**Floor trajectory in a narrowing derivatised trench**

**Statement**

A long trench of initial width w has flat vertical walls and a flat floor. At time t = 0 all three facets carry the same adsorbate coverage q, with 0 < q < 1, where coverage 1 means saturation. A facet with coverage θ grows along its normal at speed V = v0 + v1 θ, with v0 ≥ 0 and v1 > 0. Adsorbate stays on the surface: none is supplied, buried or desorbed. What the rising floor takes from the walls spreads evenly over the floor. The walls extend above the floor throughout, and the trench mouth does not influence them near the floor.

Let y be the floor height above its initial position, and define

s = v0 + v1 q, x = v1 q/s, u = 1 − 2st/w.

Then, as long as u > 0 and θ ≤ 1 on the floor,

1 + 2y/w = [2u^(−x) − (1 − x)u]/(1 + x), θ = q(1 + 2y/w)/u.

**Smallest model: three facets, x = 1/2**

Take a model gold trench with predeposited lead coverage q = 0.1 and width w = 100 nm. The assumed speeds are v0 = 1 nm/s and v1 = 10 nm/s, so the numbers below belong to the model. Here v1 q = v0, hence s = 2v0 and x = 1/2. The trajectory is

1 + 2y/w = (4/3)u^(−1/2) − u/3.

The floor saturates at u = [4q/(3 + q)]^(2/3).

| Quantity | At u = 4/9 | At saturation |
|---|---|---|
| u | 0.444 | 0.255 |
| t (s) | 13.9 | 18.6 |
| y (nm) | 42.6 | 77.7 |
| Floor coverage θ | 0.417 | 1 |
| Floor speed V (nm/s) | 5.17 | 11 |

**Proof**

*Adsorbate balance.* A flat wall keeps its coverage q as it advances, so each wall moves at speed s and the floor width is wu. When the floor rises by dy, it covers a length dy of each wall and receives 2q dy of adsorbate per unit trench length. Therefore

d(θwu) = 2q dy.

Integration from θ = q, u = 1, y = 0 gives θ = qY/u, with Y = 1 + 2y/w.

*Equation of motion.* From dy = V dt and dt = −(w/2s) du,

dY/du = −V/s = −(v0 + v1 qY/u)/s.

*Solving the model.* With v0 = v1 q = s/2 this becomes

dY/du = −(1 + Y/u)/2.

Multiplication by √u gives d(√u Y)/du = −√u/2, so √u Y = C − u^(3/2)/3. The start Y(1) = 1 fixes C = 4/3, which yields the model trajectory. Setting θ = qY/u = 1 gives (4/3)u^(−3/2) = 1/q + 1/3, which is the stated saturation point.

*Solving the general case.* Since v0/s = 1 − x and v1 q/s = x,

dY/du = −(1 − x) − xY/u.

Multiplication by u^x gives d(u^x Y)/du = −(1 − x)u^x. Integration with Y(1) = 1 gives

u^x Y = [2 − (1 − x)u^(1+x)]/(1 + x).

Division by u^x proves the statement.

**Comparison**

Putting x = 1/2 into the general formula gives [2u^(−1/2) − u/2]/(3/2), which is the model trajectory term by term. At u = 4/9 both give Y = 2 − 4/27 = 50/27. The floor has then risen by 23w/54, while each wall has advanced by 5w/18.

The floor starts at the same speed as the walls but pulls ahead ever faster, while the walls advance steadily. The curves show the floor height y and the advance st of each wall against time in the model trench, with q = 0.1, w = 100 nm, v0 = 1 nm/s and v1 = 10 nm/s, up to floor saturation at about 18.6 s. The vertical line marks u = 4/9.

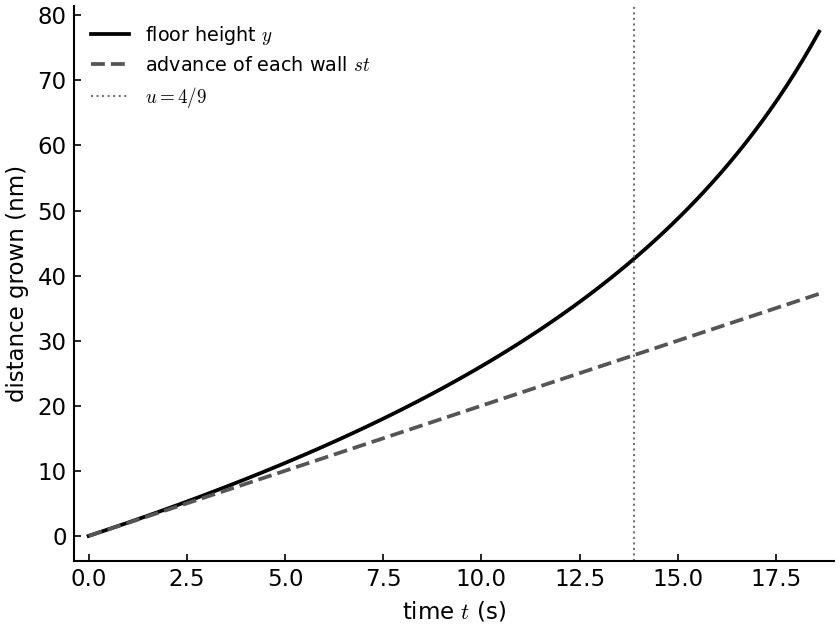

